Dear colleague,

A threading arm that glides by kinks has two speed laws. A short arm moves at v = aJL, in proportion to its length L, and a long arm moves at v = a√(2Jw), whatever its length. Here J is the nucleation rate of double kinks per unit length of arm, w is the speed of one kink along the arm, and a is the kink height. The laws meet at the length Λ = √(2w/J). Below I derive them twice, first by a balance of kinks and then by counting chains of nucleation events, and apply them to your buried layer.

THE ARM AND THE CONVENTIONS

Your Si0.8Ge0.2 layer is 50 nm thick and lies under a 300 nm Si cap, at 600 °C. I consider an arm that crosses the alloy layer and ends at a misfit segment on each interface. The cap thickness then does not enter L.

Let the interface normal be [001], the glide plane (111), and the arm parallel to [01-1], along a Peierls valley. The cosine of the angle between arm and normal has magnitude 1/√2, so a layer of thickness H holds an arm of length L = √2 H. For your layer L = 70.7 nm.

The speed v is measured in the glide plane, perpendicular to the arm. The misfit segments run along [1-10]. The cosine between this direction and the arm has magnitude 1/2 and the sine is √3/2, so each misfit segment lengthens at 2v/√3.

Both derivations share these premises:

• The stress is constant in time and uniform along the arm, and it drives double kinks forward.
• J counts the double kinks that have passed their saddle and go on to spread. They appear independently of one another, with the same J everywhere on the arm.
• The two kinks of a pair run apart, each at speed w. The speed of approach of two opposite kinks is therefore 2w.
• Opposite kinks annihilate when they meet. A kink that reaches an end of the arm leaves it.

For the temperature dependence I write

J = J₀ exp[−(E + W)/kT],   w = w₀ exp(−W/kT),

where E is the double-kink energy and W the migration energy of a kink, both at the given stress. E, W, J₀ and w₀ are taken as independent of temperature. The activation energy of the speed is defined as Q = −d(ln v)/d(1/kT).

FIRST DERIVATION: THE BALANCE OF KINKS

Let y run along the arm from −L/2 to L/2. Let n₊(y) be the mean density of kinks that move towards larger y, and n₋(y) the density of those that move the other way. Every kink that passes a point carries the line there forward by a. Kinks pass at the rate w(n₊ + n₋), so

v = aw(n₊ + n₋).

Nucleation adds J kinks of each kind per unit length and time. If the positions of opposite kinks are uncorrelated, collisions remove 2w n₊n₋ of each kind. In the steady state

w dn₊/dy = J − 2w n₊n₋,
−w dn₋/dy = J − 2w n₊n₋.

No kinks enter at the ends, which gives n₊(−L/2) = 0 and n₋(L/2) = 0.

Subtracting the second equation from the first gives d(n₊ + n₋)/dy = 0. The sum is a constant, which I call c. The whole arm therefore advances at one speed, v = awc.

The short arm. When collisions are rare enough to drop their term, the first equation gives n₊ = (J/w)(y + L/2) and the second gives n₋ = (J/w)(L/2 − y). Their sum is c = JL/w, so

v = aJL.

The long arm. Far from both ends the densities are uniform and equal, n₊ = n₋ = n. The balance J = 2wn² gives n = √(J/2w) = 1/Λ. With c = 2n,

v = 2awn = a√(2Jw).

I call this limiting speed v∞.

Any length. The equations can also be solved without either simplification. Put n₊ = c/2 + u and n₋ = c/2 − u. Then n₊n₋ = c²/4 − u², and the first equation becomes

du/dy = 2(u² + q²),   with q² = J/(2w) − c²/4.

The end conditions require u to rise from −c/2 to c/2. It must cross zero with a positive slope, and the slope there is 2q², so q² is positive. By symmetry u vanishes at y = 0, and the solution is

u = q tan(2qy).

At y = L/2 this gives c/2 = q tan(qL). Write θ = qL, with θ between 0 and π/2. Inserting c/2 into the definition of q² gives

q²(1 + tan²θ) = J/(2w) = 1/Λ²,

hence q = cos θ/Λ and c = 2 sin θ/Λ. The speed for any length is therefore

v = v∞ sin θ,   where θ = (L/Λ) cos θ.

The function θ/cos θ rises steadily from zero to infinity on this interval, so each length has one θ.

Since v∞ = aJΛ, the same result can be written

v/(aJL) = sin(2θ)/(2θ).

For L/Λ → 0, θ tends to zero and v tends to aJL. For L/Λ → ∞, θ tends to π/2 and v tends to v∞. Both limits thus follow from one solution. Expansion for a short arm gives the first correction,

v = aJL[1 − (2/3)(L/Λ)² + …].

SECOND DERIVATION: CHAINS OF NUCLEATION EVENTS

This route uses no kink densities. Let x run from 0 to L along the arm, and let m(x,t) be the number of rows by which the line at x has advanced since it was straight at t = 0. Each nucleation is a point in the plane of x and t. These points form a Poisson process of density J.

An event at (x₁,t₁) can influence (x,t) if |x − x₁| ≤ w(t − t₁). I then say that the second point lies in the reach of the first.

An event that occurs where the line stands at level m starts a region of level m + 1, which spreads at speed w to both sides. When two such regions of equal level meet, they merge by annihilation of their facing kinks. Kinks that travel in the same direction keep their distance, so a higher region never overtakes the edge of the lower one that carries it. Hence m(x,t) is one more than the level found by the highest event whose reach contains (x,t). Tracing this rule back to the straight line gives:

m(x,t) is the largest number of events in a chain in which each event lies in the reach of the one before, and (x,t) lies in the reach of the last.

A level attained at one place is attained over the whole arm after a further time L/w at most. All parts of the arm therefore have the same long-time speed, v = a lim m/t.

The short arm. No chain contains more events than have occurred. Their mean number in time t is JLt, so v ≤ aJL for every L.

For a lower bound, build one particular chain. After each chosen event wait a time L/w, then take the next event anywhere on the arm. By then the reach of the chosen event covers the whole arm, so the next event continues the chain. The mean time per link is L/w + 1/(JL), which gives

aJL/(1 + JL²/w) ≤ v ≤ aJL.

As JL²/w = 2(L/Λ)² tends to zero, the bounds close on v = aJL.

The first correction can be counted too. Two events at x₁ and x₂ cannot stand in one chain if their times differ by less than |x₁ − x₂|/w. The time difference thus has a forbidden range of width 2|x₁ − x₂|/w. Counting each pair once, such pairs occur at the rate

(J²/2) ∫∫ (2|x₁ − x₂|/w) dx₁dx₂ = J²L³/(3w),

with both integrals from 0 to L. An isolated pair of this kind costs one level. Groups of three or more events contribute at higher order in JL²/w. Therefore

v = aJL[1 − JL²/(3w) + …] = aJL[1 − (2/3)(L/Λ)² + …],

in agreement with the kink balance.

The long arm. Introduce the coordinates p = wt + x and s = wt − x. One event lies in the reach of another exactly when neither p nor s decreases from the earlier to the later. A chain is then an ascending sequence in both coordinates.

The theorem of Logan and Shepp and of Vershik and Kerov applies to such sequences. If Poisson points of uniform density fill a rectangle with sides along p and s, and their mean number is M, the longest ascending chain divided by √M tends to 2 as M → ∞, in probability and in the mean.

Take two points at the same x, separated by a time D. The events that lie in the reach of the earlier point and whose own reach contains the later one fill a diamond in the plane of x and t. In p and s it is a square of side wD. Its greatest width along x is wD and its area in x and t is wD²/2, so it holds M = JwD²/2 events on average. For large M its longest chain has

2√(JwD²/2) = D√(2Jw)

events.

An upper bound follows from one large diamond. Place its lower tip at x = L/2 and time −L/(2w), and its upper tip at x = L/2 and time t + L/(2w). It contains every event on the arm between the times 0 and t. Fill the rest of the diamond with additional Poisson events of density J, which cannot shorten the longest chain. Its duration is t + L/w. For t → ∞ at fixed L the theorem gives v ≤ a√(2Jw), for every L.

A lower bound follows from small diamonds that fit on the arm. Stack them in time at x = L/2, tip on tip, each with width L and duration L/w. The chains of successive diamonds join into one chain, because the common tip lies in the reach of every event below it and has every event above it in its own reach. Each diamond holds on average M = JL²/(2w) = (L/Λ)² events. For L/Λ → ∞ its longest chain grows as 2L/Λ, and the number of levels gained per unit time is

(2L/Λ)(w/L) = 2w/Λ = √(2Jw).

The two bounds coincide in this limit, so a long arm moves at v = a√(2Jw). The upper limits aJL and a√(2Jw) are equal at L = Λ.

THE ACTIVATION ENERGY

For a short arm v is proportional to J, so Q = E + W. For a long arm v is proportional to √(Jw), so

Q = [(E + W) + W]/2 = E/2 + W.

The migration energy survives in full, while half of the double-kink energy drops out.

The solution of the kink balance connects the two values. From the definitions, Λ = √(2w₀/J₀) exp(E/2kT). At fixed L the logarithm of L/Λ therefore changes by −E/2 per unit of 1/kT. Differentiating θ/cos θ = L/Λ gives

dθ/d(1/kT) = −(E/2) θ/(1 + θ tan θ).

Since ln v = ln v∞ + ln sin θ, the activation energy is

Q = W + (E/2)[1 + θ cot θ/(1 + θ tan θ)].

As θ rises from 0 to π/2, θ cot θ falls and θ tan θ rises. Q therefore falls steadily from E + W to E/2 + W. At L = Λ it has completed a fraction 0.52 of this fall, and the speed is 0.674 v∞.

Because Λ becomes shorter on heating, an arm of fixed length passes from the length-limited to the collision-limited regime as the temperature rises.

NUMBERS FOR YOUR LAYER

I use a model arm with assumed parameters: kink height a = 0.33 nm, E = 1.0 eV, W = 1.2 eV, w₀ = 10⁴ m/s and J₀ = 10¹⁴ per nm and second. The speeds and energies below belong to this model.

At 600 °C the parameters give J = 20.0 per nm and second and w = 1.18 mm/s. The crossover length is Λ = 344 nm, which corresponds to a layer thickness Λ/√2 = 243 nm. Your arm has L/Λ = 0.206, so it lies on the length-limited side.

• Length-limited law: aJL = 467 nm/s.
• Collision-limited law: a√(2Jw) = 2270 nm/s.
• Kink balance at the actual length: v = 455 nm/s.
• Lower bound from the event chains: 431 nm/s.

The kink balance thus falls between the lower bound and aJL. Each misfit segment lengthens at 525 nm/s. The mean number of kinks on the arm, cL = 2(L/Λ) sin θ, is 0.082.

The activation energy is Q = 2.17 eV, between the long-arm value of 1.70 eV and the short-arm value of 2.20 eV.

For other lengths at the same temperature the kink balance gives:

L = Λ/4:  v/v∞ = 0.240,  Q = 2.16 eV
L = Λ:    v/v∞ = 0.674,  Q = 1.94 eV
L = 4Λ:   v/v∞ = 0.950,  Q = 1.74 eV

For your layer thickness, the temperature at which Λ equals L follows from the expression for Λ:

kT = E/{2 ln[L√(J₀/2w₀)]}.

With the assumed parameters this is 873 °C. To test the length law at your present temperature, compare arms in layers of different thickness at the same stress. Well below Λ/√2 the model speed doubles when the thickness doubles. Well above Λ/√2 it stays the same.

The kink balance is compared with the two limiting laws in the figure, which shows the model speed against layer thickness at 600 °C, with a, J and w held fixed. The speed follows aJL in thin layers, bends over around Λ/√2, where it lies below both laws, and approaches a√(2Jw) in thick layers. Your layer of 50 nm lies on the rising part, close to aJL.

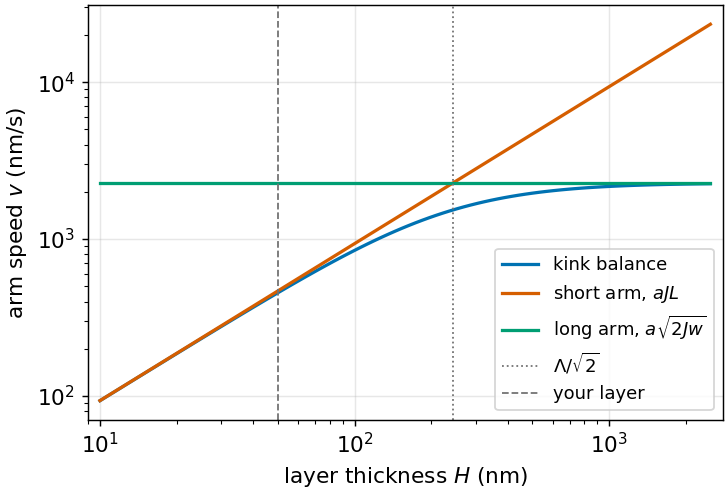

WHAT EACH ROUTE ASSUMES

The kink balance assumes a steady state and a collision rate equal to 2w times the product of the two mean densities. The second assumption neglects correlations between the positions of opposite kinks. In return, the route gives a speed and an activation energy at every length.

The event chains need no assumption about those correlations. They need independent nucleation events of uniform density, one constant kink speed and the theorem on ascending chains. They establish both limiting laws, the first correction for a short arm, and the upper bounds aJL and a√(2Jw) at every length. They do not supply a closed formula for the crossover, so the intermediate values listed above rest on the kink balance.

The energies require one further premise in both routes: the prefactors and the energies E and W stay fixed while the temperature changes. If you raise the stress together with the temperature, the slope of ln v against 1/kT also contains the stress dependence of J and w, and it is no longer the Q derived here.